Transfer matrix of an acceleration or deceleration gap with aperture lenses

An electrostatic gap that takes an ion beam from the energy E₁ to the energy E₂ also changes the height and slope of its rays. Three fields act in turn: the radial field at the entrance aperture, the axial field between the electrodes, and the radial field at the exit aperture. Each is described by a 2×2 matrix. The product of the three depends on the gap length L and on the number N = √(E₂/E₁), and it tells where the gap focuses the beam.

1. Premises and conventions

The gap consists of two parallel plate electrodes at z = 0 and z = L, each with a round aperture centred on the z axis. Ions travel towards increasing z. The transverse coordinates are x and y, with r² = x² + y². A prime means d/dz, so x is the height of a ray and x′ is its slope. The derivation rests on five premises.

Premise 1. The ions have mass m and charge q > 0, move nonrelativistically, and keep their mass and charge along the path. Ions of one species all enter with the same kinetic energy E₁.

Premise 2. The force on an ion comes from the static electric field of the electrodes. There is no magnetic field, no space charge and no collision with gas.

Premise 3. The field is rotationally symmetric about the z axis. The apertures are open, without grid or foil, so the electrostatic potential φ is smooth and obeys Laplace's equation all along the path of the beam.

Premise 4. The rays are paraxial: the equations of motion are kept to first order in x, y, x′ and y′. The kinetic energy on the axis stays positive, so no ion is turned back.

Premise 5. On the axis the field is zero upstream of the gap, uniform inside it, and zero downstream. At each aperture it passes monotonically from one value to the next over a short edge of length w. The apertures are thin, which means that the limit w → 0 is taken after the equations have been linearised according to premise 4.

Choose the zero of φ so that the total energy of the ion, kinetic energy plus qφ, is zero. Define

U(z) = −φ(0, z).

The kinetic energy on the axis is then qU(z). Thus U is the kinetic energy per unit charge, measured in volts, and U′ is the axial electric field. Upstream U has the value U₁ = E₁/q, and downstream it has the value U₂ = E₂/q. The parameter

N = √(E₂/E₁) = √(U₂/U₁) = v₂/v₁

is the ratio of the exit speed v₂ to the entrance speed v₁. The gap accelerates for N > 1 and decelerates for 0 < N < 1. By premise 5 the field inside it is

G = (U₂ − U₁)/L = U₁(N² − 1)/L,  (1)

and U(z) = U₁ + Gz for 0 < z < L.

The entrance plane lies just upstream of the first edge and the exit plane just downstream of the second, so both are in field-free space. A ray has the coordinates (x₁, x₁′) in the entrance plane and (x₂, x₂′) in the exit plane. Matrices are written row by row: [a, b; c, d] has the first row a, b and the second row c, d.

2. The field near the axis

The potential on the axis fixes the radial field next to it. By premise 3, φ is smooth and rotationally symmetric, so its expansion in r contains even powers:

φ(r, z) = −U(z) + a(z)r² + terms of order r⁴.

In cylindrical coordinates Laplace's equation reads

(1/r) ∂/∂r (r ∂φ/∂r) + ∂²φ/∂z² = 0.

At r = 0 the first term equals 4a and the second equals −U″. Hence a = U″/4, and

φ(r, z) = −U(z) + U″(z)r²/4 + terms of order r⁴.  (2)

The force is −q times the gradient of φ. Since r² = x² + y², its components to first order in the transverse coordinates are

Fz = qU′,  Fx = −qU″x/2.  (3)

The y component has the same form as the x component, with y in place of x. The two transverse motions are therefore independent and obey the same equation, and every result for x also holds for y.

Equation (3) shows that the transverse force acts where the axial field changes. Where U′ increases along z, the force points towards the axis. Where U′ decreases, it points away from the axis. In the uniform part of the gap it vanishes.

3. The paraxial ray equation

By equation (2), the kinetic energy of an ion off the axis differs from qU by a term of second order in r. The axial speed differs from the full speed by a term of second order in the slopes. Under premise 4 the axial speed v therefore obeys

mv² = 2qU,  and by differentiation  mvv′ = qU′.

Along the path, d/dt = v d/dz. Newton's law for the x motion becomes

mv(vx′)′ = −qU″x/2.

Expanding the left side gives mv²x″ + mvv′x′, which equals 2qUx″ + qU′x′. After division by 2q,

Ux″ + U′x′/2 + U″x/4 = 0.  (4)

This is the paraxial ray equation. Dividing it by √U and collecting the first two terms into one derivative gives the equivalent form

(√U x′)′ = −U″x/(4√U).  (5)

The quantity √U x′ is proportional to the transverse momentum, because mvx′ = √(2mq) √U x′. Equation (5) thus says that the transverse momentum changes where U″ differs from zero and is constant elsewhere. Both m and q have cancelled from equations (4) and (5): the rays are fixed by the function U(z) and by their initial height and slope.

4. The transfer matrix and its determinant

Equation (4) is linear and homogeneous, so the exit coordinates are linear combinations of the entrance coordinates:

x₂ = M₁₁x₁ + M₁₂x₁′,
x₂′ = M₂₁x₁ + M₂₂x₁′.  (6)

These relations define the transfer matrix M = [M₁₁, M₁₂; M₂₁, M₂₂]. The elements M₁₁ and M₂₂ are pure numbers, M₁₂ is a length and M₂₁ is an inverse length.

The determinant can be found before the ray equation is solved. Let ξ(z) be the ray that enters with unit height and zero slope, and η(z) the ray that enters with zero height and unit slope. Their exit coordinates are the first and second columns of M. Form the combination

D = ξ(√U η′) − η(√U ξ′).

In the derivative of D the two terms containing ξ′η′ cancel, which leaves

D′ = ξ(√U η′)′ − η(√U ξ′)′.

By equation (5) each of these two products equals −U″ξη/(4√U), so D′ = 0. In the entrance plane D = √U₁. In the exit plane D = √U₂ (M₁₁M₂₂ − M₁₂M₂₁). Equating the two values gives

det M = √(U₁/U₂) = 1/N.  (7)

The shape of U(z) between the two planes did not enter, so equation (7) provides an independent check on the matrix derived below.

5. The thin aperture lens

Consider one edge, across which the axial field changes by ΔU′, the downstream value minus the upstream value. Integrate equation (5) from the start of the edge to any point within it or to its end:

change of √U x′ = −(1/4) ∫ (U″x/√U) dz.  (8)

Because U′ is monotonic in the edge, U″ keeps one sign there, and the integral of |U″| across the edge equals |ΔU′| whatever the value of w. The magnitude of the right side of equation (8) is therefore at most |ΔU′| times the largest value of |x|/(4√U) in the edge. The height, in turn, differs from its starting value by at most w times the largest value of |x′|. Together these two bounds keep x and x′ finite as w → 0, so the change of x across the edge tends to zero. The change of U also tends to zero, because U′ is bounded.

In the limit, x and U can therefore be taken outside the integral. What remains is the integral of U″, which is ΔU′. After division by √U, the effect of the aperture is

Δx = 0,  Δx′ = −Kx,  with  K = ΔU′/(4U).  (9)

The height is unchanged and the slope changes in proportion to the height. This is the action of a thin lens of strength K and focal length 1/K, with the matrix [1, 0; −K, 1]. A lens with K > 0 bends rays towards the axis, and a lens with K < 0 bends them away from it.

At the entrance aperture the field steps from 0 to G, and U = U₁. With equation (1),

K₁ = G/(4U₁) = (N² − 1)/(4L).  (10)

At the exit aperture the field steps from G to 0, and U = U₂ = N²U₁. Hence

K₂ = −G/(4U₂) = −(N² − 1)/(4LN²).  (11)

The two lens matrices are

A₁ = [1, 0; −K₁, 1],  A₂ = [1, 0; −K₂, 1].

In an accelerating gap the entrance lens converges and the exit lens diverges. In a decelerating gap the signs are reversed. In both cases the converging lens is the one on the low-energy side, and it is the stronger of the two, because the same field step |G| is divided by the smaller value of U.

6. The uniform field between the apertures

Between the edges U″ = 0, so by equation (5) the product √U x′ is constant. Define the local speed ratio

n(z) = √(U(z)/U₁) = √(1 + (N² − 1)z/L),

which runs from 1 at z = 0 to N at z = L. Let a ray have the height x₀ and the slope x₀′ just after the entrance lens. Its slope further on is

x′(z) = x₀′/n(z).  (12)

The slope changes although no transverse force acts: the transverse velocity is constant while the axial velocity is multiplied by n.

The height follows from integrating equation (12). For N ≠ 1, differentiating n² = 1 + (N² − 1)z/L gives dz = 2Ln dn/(N² − 1). The integral of dz/n from 0 to z is then 2L(n − 1)/(N² − 1), and

x(z) = x₀ + x₀′ · 2L(n − 1)/(N² − 1).  (13)

At z = L we have n = N. Since N² − 1 = (N − 1)(N + 1), the coefficient of x₀′ becomes 2L/(1 + N). The matrix of the uniform field is

T = [1, 2L/(1 + N); 0, 1/N].  (14)

For N = 1 this is [1, L; 0, 1], the matrix of a straight flight over the distance L, so equation (14) covers that case as well.

The transit time gives the same upper right element. Under constant axial acceleration the mean speed is (v₁ + v₂)/2, so the ion crosses the gap in the time t = 2L/(v₁ + v₂). Its transverse velocity is v₁x₀′, and its transverse displacement is v₁x₀′t = 2Lx₀′/(1 + N).

7. The matrix of the whole gap

The ray meets the entrance lens, the uniform field and the exit lens in that order. Each matrix acts on the column of coordinates to its right, so

M = A₂ T A₁.

First form B = T A₁. With equations (10) and (14) its elements are

B₁₁ = 1 − [2L/(1 + N)] · (N² − 1)/(4L) = 1 − (N − 1)/2 = (3 − N)/2,
B₁₂ = 2L/(1 + N),
B₂₁ = −K₁/N = −(N² − 1)/(4LN),
B₂₂ = 1/N.

Multiplication by A₂ from the left leaves the first row unchanged and adds −K₂ times the first row to the second. With equation (11), the lower left element is

M₂₁ = [(N² − 1)/(4LN²)] · (3 − N)/2 − (N² − 1)/(4LN)
= [(N² − 1)/(8LN²)] · (3 − N − 2N)
= −3(N² − 1)(N − 1)/(8LN²).

The lower right element is

M₂₂ = [(N² − 1)/(4LN²)] · 2L/(1 + N) + 1/N
= (N − 1)/(2N²) + 2N/(2N²)
= (3N − 1)/(2N²).

Under premises 1 to 5, for any N > 0, the transfer matrix of the gap is therefore

M₁₁ = (3 − N)/2,
M₁₂ = 2L/(1 + N),
M₂₁ = −3(N − 1)²(N + 1)/(8LN²),
M₂₂ = (3N − 1)/(2N²).  (15)

Its determinant is

M₁₁M₂₂ − M₁₂M₂₁ = [(3 − N)(3N − 1) + 3(N − 1)²]/(4N²).

The two products in the numerator are −3N² + 10N − 3 and 3N² − 6N + 3. Their sum is 4N, so the determinant is 1/N, in agreement with equation (7). For N = 1 the matrix reduces to that of a field-free flight of length L.

8. What the gap does to a parallel beam

A ray that enters parallel to the axis has x₁′ = 0. By equation (6) it leaves with

x₂ = M₁₁x₁,  x₂′ = M₂₁x₁.

In equation (15), M₂₁ is a negative factor times (N − 1)². It is therefore negative for every N ≠ 1, for deceleration as well as for acceleration.

A balance of transverse momentum shows how this sign arises. By equation (9) and mv² = 2qU, an aperture gives the ion the transverse impulse

mvΔx′ = −qΔU′x/(2v).

The field steps at the two apertures are equal and opposite, so the two impulses differ through the ratio x/v. The entrance impulse is −qGx₁/(2v₁). At the exit the height is M₁₁x₁ and the speed is Nv₁, so the exit impulse is +qGM₁₁x₁/(2Nv₁). Their sum is

−[qGx₁/(2v₁)] · (1 − M₁₁/N) = −[qGx₁/(2v₁)] · 3(N − 1)/(2N).  (16)

By equation (1), G has the sign of N − 1. The product G(N − 1) is positive in both modes of operation, and the net impulse is opposite in sign to x₁.

A ray converges at the exit if it is moving towards the axis, that is, if x₂x₂′ < 0. For the parallel beam x₂x₂′ = M₁₁M₂₁x₁². With M₂₁ negative, the beam leaves converging if and only if M₁₁ is positive. The condition is

N < 3, that is E₂ < 9E₁, with N ≠ 1.  (17)

The path inside the gap shows what happens at this limit. Just after the entrance lens the ray has x₀ = x₁ and x₀′ = −K₁x₁. Inserting these values and equation (10) into equation (13) gives

x(z) = x₁[1 − (n − 1)/2] = x₁[3 − n(z)]/2.  (18)

The ray reaches the axis where n = 3, which is where its energy has risen to 9E₁. There are four cases.

For 0 < N < 1 the gap decelerates. The beam widens inside the gap by the factor M₁₁, which lies between 1 and 3/2, and leaves converging.

For 1 < N < 3 the gap accelerates. The beam narrows inside the gap and leaves converging.

For N = 3 the beam comes to a focus in the exit plane.

For N > 3 the beam crosses the axis inside the gap. Setting n² = 9 gives the position z = 8L/(N² − 1). Here M₁₁ is negative, and the beam leaves diverging.

Where does a ray that enters parallel meet the axis in each of the four cases? The plot shows its height x/x₁ against z/L for N = 1/2, 2, 3 and 4, following equation (18) inside the gap and a straight line of slope M₂₁x₁ beyond it, with a kink at each aperture lens. The decelerated ray (N = 1/2) first moves outwards and the ray with N = 2 inwards, yet both cross the axis downstream of the gap, whereas the crossing lies in the exit plane for N = 3 and inside the gap for N = 4.

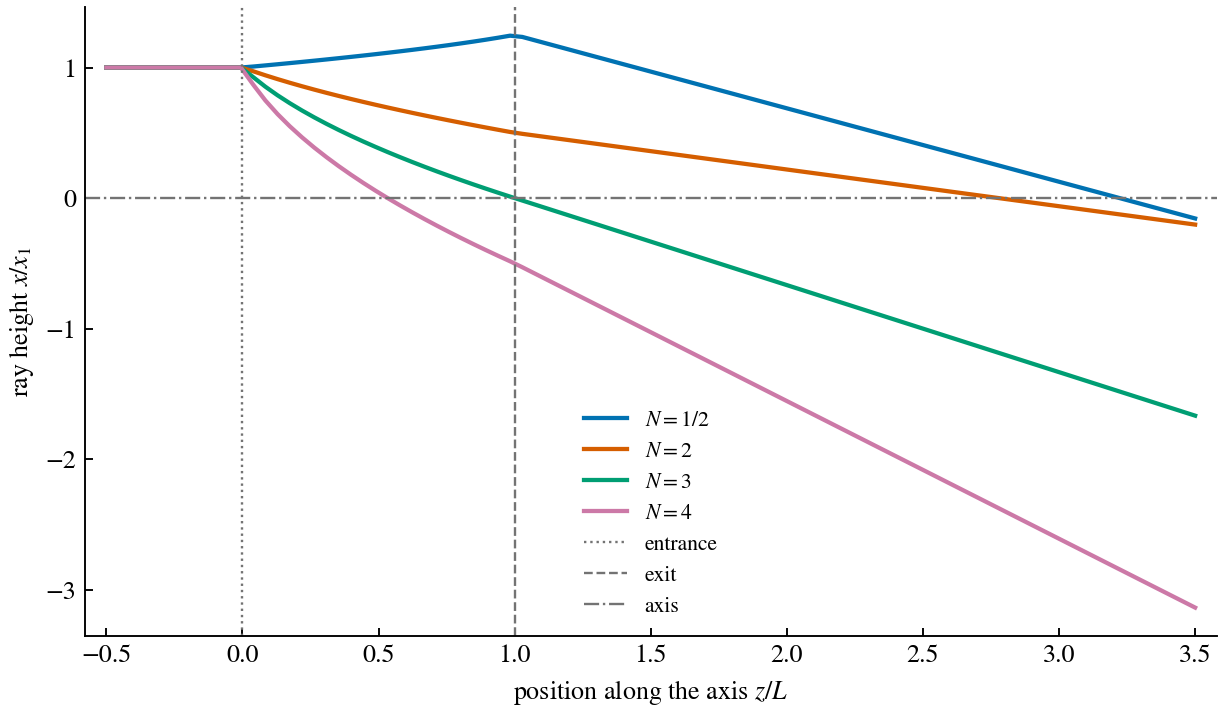

9. Focal length and focal points

Define the focal length on the exit side as f = −1/M₂₁. For N ≠ 1, equation (15) gives

f = 8LN²/[3(N − 1)²(N + 1)].  (19)

At a distance s beyond the exit plane, the ray that entered parallel has the height x₁(M₁₁ + M₂₁s). This vanishes at

s = −M₁₁/M₂₁ = 4LN²(3 − N)/[3(N − 1)²(N + 1)].  (20)

Under condition (17) this distance is positive, and the beam has a real focus downstream of the gap.

The lengths f and s differ because f is measured from the principal plane, where the outgoing ray, extended as a straight line, has its original height x₁. That plane lies upstream of the exit plane by the distance

f − s = (1 − M₁₁)f = 4LN²/[3(N² − 1)].  (21)

For N > 1 this distance exceeds L, and for N < 1 it is negative. In both cases the principal plane lies outside the gap, on its low-energy side.

For a small energy change ΔE = E₂ − E₁, write N² − 1 = ΔE/E₁. Equation (19) can be rearranged as 1/f = 3(N² − 1)²/[8LN²(N + 1)]. As N → 1 the denominator tends to 16L, so to leading order

1/f = [3/(16L)] · (ΔE/E₁)².  (22)

Each aperture lens is of first order in ΔE/E₁. The first-order terms cancel between the two, and the net focusing is of second order.

The matrix also gives the input that produces a parallel output. Rays from a point on the axis at a distance d upstream of the entrance plane arrive with x₁ = d·x₁′. They leave with the slope (M₂₁d + M₂₂)x₁′, which vanishes for all of them when

d = −M₂₂/M₂₁ = 4L(3N − 1)/[3(N − 1)²(N + 1)].  (23)

For N > 1/3 and N ≠ 1 this distance is positive, and the gap makes parallel a beam that diverges from that point.

10. Emittance and ion species

Let Σ be the covariance matrix of x and x′ over the ions of the beam, and define the rms emittance as ε = √(det Σ). The linear map (6) turns Σ into MΣMᵀ, where Mᵀ is the transpose of M. The determinant of Σ is thereby multiplied by (det M)², and equation (7) gives

ε₂ = ε₁/N.  (24)

Acceleration reduces the emittance in the (x, x′) plane and deceleration increases it, while the product ε√E is the same on both sides. The lens matrices have unit determinant, so the whole change comes from the uniform field.

The electrodes fix the potential drop ΔV = U₂ − U₁. In terms of this drop,

N² = 1 + ΔV/U₁.  (25)

Ions with the same energy per charge U₁ therefore have the same matrix, whatever their mass and charge. If they enter along the same ray they leave along the same ray, and the gap does not separate them.

Ions that have followed the same orbit through an analysing magnet share instead the same magnetic rigidity p/q, where p is the momentum. Their energy per charge is U₁ = p²/(2mq) = (q/m)(p/q)²/2. A contaminant with the rigidity of the wanted ion but a different m/q thus has a different U₁. For ΔV ≠ 0 it has a different N by equation (25), and a different matrix by equation (15).

11. Numerical illustration: P⁺ from 40 keV to 80 keV

A beam of P⁺ ions, of mass 31 amu and one elementary charge, is accelerated from E₁ = 40 keV to E₂ = 80 keV. Take a model gap with an assumed length L = 100 mm, and follow a ray that enters parallel to the axis at an assumed height x₁ = 5 mm. The lengths and slopes below are those of this model. Slopes are given in mm/m, which for paraxial rays is the same as milliradians.

The potential drop is ΔV = 40 kV, the field is G = 400 kV/m, and the speed ratio is N = 1.414. The ion enters at 499 km/s and leaves at 706 km/s. The exit speed is 0.00235 times the speed of light, consistent with premise 1. The transit time is 166 ns.

By equations (10) and (11), the entrance aperture is a converging lens of focal length 1/K₁ = 400 mm, and the exit aperture is a diverging lens of focal length 1/K₂ = −800 mm. Equation (15) gives

M₁₁ = 0.793,
M₁₂ = 82.8 mm,
M₂₁ = −0.777 m⁻¹,
M₂₂ = 0.811,

with the determinant 0.707, equal to 1/N.

The ray can be followed through the three elements one at a time.

At the entrance lens the height stays at 5 mm, and by equation (9) the slope changes from zero to −12.5 mm/m.

In the uniform field, by equation (14), the height falls to 3.96 mm. The slope is divided by N and becomes −8.84 mm/m.

At the exit lens the height stays at 3.96 mm. The slope receives an outward change of 4.96 mm/m and ends at −3.88 mm/m.

The final height and slope equal M₁₁x₁ and M₂₁x₁, as the matrix requires. In the momentum balance of equation (16), the exit aperture takes back the fraction M₁₁/N = 0.561 of the inward impulse given by the entrance aperture, and the remainder makes the beam converge.

Since 1 < N < 3, condition (17) is met. The focal length from equation (19) is f = 1.29 m. By equation (21) the principal plane lies 0.267 m upstream of the exit plane, and by equation (20) the parallel beam comes to a focus at s = 1.02 m beyond the exit plane. To leave the gap parallel instead, the beam must diverge from a point at d = 1.04 m upstream of the entrance plane, according to equation (23). By equation (24), a paraxial P⁺ beam that enters this gap at 40 keV leaves with 0.707 times the rms emittance with which it entered.